\section*{The film and its readings}

A chlorination step turns the top of a model GaN film into a modified layer. Let $D$ be the thickness of original film that is consumed when this layer leaves. In the removal step that follows, ions clear the layer patch by patch. Chlorine left in the chamber lets the same ions etch GaN wherever it lies exposed. The task is to find $D$ from the depth removed per cycle.

Four premises define the model.
\begin{enumerate}
\item The covered fraction of the area, $\theta(t)$, starts at 1 when the ions are switched on at $t=0$, and it decays with time constant $\tau$, so that $\theta(t)=e^{-t/\tau}$.
\item A patch loses its whole modified layer at the moment it clears.
\item GaN under the layer does not etch. Exposed GaN etches at a constant rate $R$ from the moment of exposure.
\item A change of residual chlorine between runs changes $R$ and leaves $D$ and $\tau$ as they were.
\end{enumerate}

The etch per cycle, $E(t)$, is the removed depth averaged over the area after a removal step of length $t$. A bare sample is a film that was not chlorinated beforehand. Under the same ions and the same residual chlorine it is exposed from the start, so it loses $Rt$, and this loss gives $R$.

The exercise uses two levels of residual chlorine, with made-up bare-sample rates $R_a=$ 0.01 nm/s (low) and $R_b=$ 0.025 nm/s (high). The readings below are generated from the removal law (\ref{eq:epc}), derived further on, with an assumed layer thickness $D=$ 0.5 nm and an assumed time constant $\tau=$ 8 s. The analyst receives the readings and the two bare rates, but neither $D$ nor $\tau$. The assumed values serve to check what the analysis returns.

\begin{center}
\begin{tabular}{ccc}
$t$ (s) & $E$, low chlorine (nm) & $E$, high chlorine (nm)\\
\hline
10 & 0.400 & 0.464\\
20 & 0.586 & 0.775\\
60 & 1.020 & 1.800
\end{tabular}
\end{center}

The table is rounded; the results below use the unrounded readings. After 60 s the layer still covers 0.0553 \% of the area.

\section*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} It is set out in full so that you can look for the faulty line.

``The removed depth has two parts, the modified layer and the background etch:
\begin{equation}
E(t)=E_{\mathrm{layer}}(t)+E_{\mathrm{back}}(t).
\label{eq:split}
\end{equation}
The bare sample shows what the background does in a time $t$:
\begin{equation}
E_{\mathrm{back}}(t)=Rt .
\label{eq:slip}
\end{equation}
At the longest time the layer has cleared but for a small remainder, so $E_{\mathrm{layer}}$ is close to $D$ and
\begin{equation}
D\approx E(t)-Rt .
\label{eq:wrong}
\end{equation}
At low chlorine the reading is 1.020 nm and the background is 0.600 nm. The modified layer is therefore 0.420 nm thick.''

\textbf{Predict.} The second column of readings comes from the same chlorination step, followed by removal with more residual chlorine. If (\ref{eq:wrong}) were right, what should it return there? Write down your answer before you read on.

\section*{The symptom}

It should return the same thickness, because premise 4 keeps $D$ and $\tau$ fixed. Applied to the high-chlorine reading, (\ref{eq:wrong}) gives
\begin{center}
1.800 nm $-$ 1.500 nm $=$ 0.300 nm.
\end{center}
One layer has been given two thicknesses, and the larger background goes with the smaller one. A background that has been subtracted correctly leaves no trace of $R$ in the result. Here a trace remains, and its sign shows that too much was subtracted.

\textbf{Predict.} Which of the three numbered lines is at fault? Test each of them at a time just after $t=0$, when nearly all of the film is still covered.

\section*{The faulty line}

Line (\ref{eq:split}) stands, since every removed bit of film was either part of the modified layer or part of the GaN beneath it. Line (\ref{eq:slip}) fails. Just after $t=0$ it charges the film with background etching at the full rate $R$, while premise 3 allows none under the cover. The rate $R$ from the bare sample is right, but the time is wrong: the bare sample is exposed for the whole of $t$, and a patch of the chlorinated film is exposed from its own clearing onward. Line (\ref{eq:wrong}) inherits the fault.

\section*{The mended derivation}

At time $s$ the exposed fraction is $1-\theta(s)$, so the area-averaged background rate is $R[1-\theta(s)]$.

\textbf{Predict.} Integrate this rate from 0 to $t$. Which time takes the place of $t$ in (\ref{eq:slip})?

The time that an average point of the surface has spent under cover is
\begin{equation}
C(t)=\int_0^t\theta(s)\,ds=\tau\left(1-e^{-t/\tau}\right),
\label{eq:cover}
\end{equation}
and the background is
\begin{equation}
E_{\mathrm{back}}(t)=R\,[t-C(t)] .
\label{eq:back}
\end{equation}
This line replaces (\ref{eq:slip}). The layer itself contributes $D$ on every cleared patch:
\begin{equation}
E_{\mathrm{layer}}(t)=D\,[1-\theta(t)]=D\left(1-e^{-t/\tau}\right).
\label{eq:layer}
\end{equation}
The sum is the removal law
\begin{equation}
E(t)=D\left(1-e^{-t/\tau}\right)+R\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:epc}
\end{equation}

A count by patches gives an independent check. A patch that clears at time $u$ has lost $D+R(t-u)$ by a later time $t$, and a patch that is still covered has lost nothing. The fraction of patches that clear between $u$ and $u+du$ is $e^{-u/\tau}du/\tau$. Hence
\begin{equation}
E(t)=\int_0^t\left[D+R(t-u)\right]\frac{e^{-u/\tau}}{\tau}\,du ,
\label{eq:patch}
\end{equation}
and this integral equals (\ref{eq:epc}).

\section*{Where the late line points}

\textbf{Predict.} For $t\gg\tau$ the curve becomes a straight line of slope $R$. Extended back to $t=0$, does it meet the axis at $D$, above it or below it?

With $e^{-t/\tau}\to0$ in (\ref{eq:epc}), the late line is
\begin{equation}
E_{\mathrm{late}}(t)=D-R\tau+Rt .
\label{eq:late}
\end{equation}
It meets the axis at $D-R\tau$, below $D$. The missing piece $R\tau$ is the background etching that the cover prevented, since $C(t)\to\tau$. The line passes through the height $D$ at $t=\tau$, so that is where the layer thickness can be read from it.

The two late lines cross at $t=\tau$, at the height $D$. The plot shows them with the removal law (\ref{eq:epc}) for $R_a=$ 0.01 nm/s and $R_b=$ 0.025 nm/s, with $D=$ 0.5 nm and $\tau=$ 8 s held fixed. Each curve approaches its late line from below, and the line for high chlorine meets the axis at the lower point.

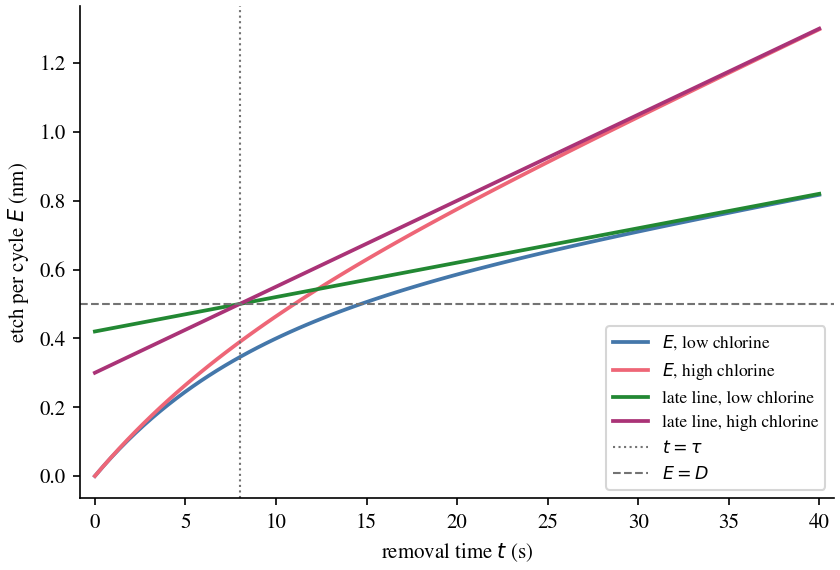

Collecting the terms of (\ref{eq:epc}) in another way gives
\begin{equation}
E(t)=(D-R\tau)\left(1-e^{-t/\tau}\right)+Rt .
\label{eq:disguise}
\end{equation}
This form explains why the slip is hard to see in a single run. Suppose the analyst fits $A(1-e^{-t/\tau})+Rt$ and calls $A$ the layer thickness. The fit passes through every point of the model curve, and for $D\neq R\tau$ its time constant is right. Its amplitude, however, is $A=D-R\tau$. A good fit to one run therefore does not clear the analysis of the slip, whereas two runs with different $R$ expose it.

\section*{Getting the thickness from the readings}

\textbf{Two chlorine levels.} Let $W=E(t)-Rt$ be the quantity that the wrong attempt took for $D$. From (\ref{eq:back}) and (\ref{eq:layer}),
\begin{equation}
W=D\,[1-\theta(t)]-R\,C(t).
\label{eq:W}
\end{equation}

\textbf{Predict.} Write this equation for both chlorine levels at the same $t$. Which unknown drops out when you subtract one from the other?

The layer term drops out and the covered time is left:
\begin{equation}
C(t)=\frac{W_a-W_b}{R_b-R_a},\qquad D\,[1-\theta(t)]=W_a+R_a\,C(t).
\label{eq:two}
\end{equation}
The disagreement that gave the slip away has become a measurement of the time under cover. The readings at 60 s give $C=$ 8.00 s and a removed layer of 0.500 nm. The second value is $D$ times the cleared fraction, and to the figures shown it agrees with the assumed $D$.

\textbf{One chlorine level.} Two readings at $t_1$ and $2t_1$ are enough if the clearing is exponential and $D\neq R\tau$. Let $W_1$ and $W_2$ be the values of $E-Rt$ at these times. With $q=e^{-t_1/\tau}$, (\ref{eq:disguise}) gives
\begin{equation}
W_1=(D-R\tau)(1-q),\qquad W_2=(D-R\tau)(1-q^2).
\end{equation}
Their ratio is $1+q$, and $2W_1-W_2=(D-R\tau)(1-q)^2$. Therefore
\begin{equation}
\tau=-\frac{t_1}{\ln(W_2/W_1-1)},\qquad
D=\frac{W_1^2}{2W_1-W_2}+R\tau .
\label{eq:one}
\end{equation}
The first term of $D$ is the intercept of the late line, and the second restores what the cover held back. At low chlorine, with $t_1=$ 10 s, these formulas return $\tau=$ 8 s and $D=$ 0.500 nm.

\section*{The size of the error}

\textbf{Predict.} Would a longer removal step make the relative error of the wrong attempt smaller?

Divide $W=(D-R\tau)(1-e^{-t/\tau})$ by the layer thickness that has in fact been removed, $D(1-e^{-t/\tau})$:
\begin{equation}
\frac{W}{D\,(1-e^{-t/\tau})}=1-\frac{R\tau}{D}.
\label{eq:rel}
\end{equation}
The time has cancelled. The wrong attempt understates the removed layer by the fraction $R\tau/D$ at every $t>0$, and waiting does not help.

For the model film this fraction is 16 \% at low chlorine and 40 \% at high chlorine. As thicknesses, the late errors $R\tau$ are 0.080 nm and 0.200 nm. The low-chlorine budget at 60 s shows where the error arises: the wrong attempt charged 0.600 nm to the background, while (\ref{eq:back}) gives 0.520 nm.

The error in depth adds up over the cycles when the wrong thickness is used to forecast the loss under another chamber condition. Suppose the residual chlorine is pumped away so that $R=0$, with $D$ and $\tau$ unchanged, and 100 cycles are run with removal steps of 60 s. Let each chlorination restore the full layer. The film then loses 50.0 nm. A forecast from the wrong low-chlorine thickness is 42.0 nm, and one from the wrong high-chlorine thickness is 30.0 nm.

\textbf{Predict.} What does the wrong attempt report if the background is raised until $R=D/\tau$?

By (\ref{eq:disguise}) the exponential part vanishes and $E(t)=Rt$ at all times. The chlorinated film then loses depth exactly as the bare sample does, and the wrong attempt reports that there is no modified layer. Yet a thickness $D$ of modified material leaves every patch that clears. For the model film this happens at $R=$ 0.0625 nm/s. Above that rate the wrong attempt reports a negative thickness.

\section*{A last exercise: another way of clearing}

Keep premises 2 to 4, but let the cover shrink at a constant rate and vanish at time $b$, so that $\theta(t)=1-t/b$ for $t\le b$ and $\theta(t)=0$ afterwards. Find the late line, and then the value of $b$ that gives the same line as exponential clearing with time constant $\tau$.

\textbf{Solution.} Equations (\ref{eq:back}) and the first form of (\ref{eq:layer}) hold for any $\theta(t)$ that starts at 1 and never increases. For $t\ge b$ the covered time is
\begin{equation}
C=\int_0^b\left(1-\frac{s}{b}\right)ds=\frac{b}{2},
\end{equation}
so the late line is $E=D-Rb/2+Rt$. It coincides with (\ref{eq:late}) when $b=2\tau$, which is 16 s for the model film. For known $D$ and $R>0$, the late line thus fixes the mean time under cover and leaves the clearing law open. Equation (\ref{eq:two}) remains valid here, because it uses $C(t)$ without assuming an exponential; equation (\ref{eq:one}) does assume one.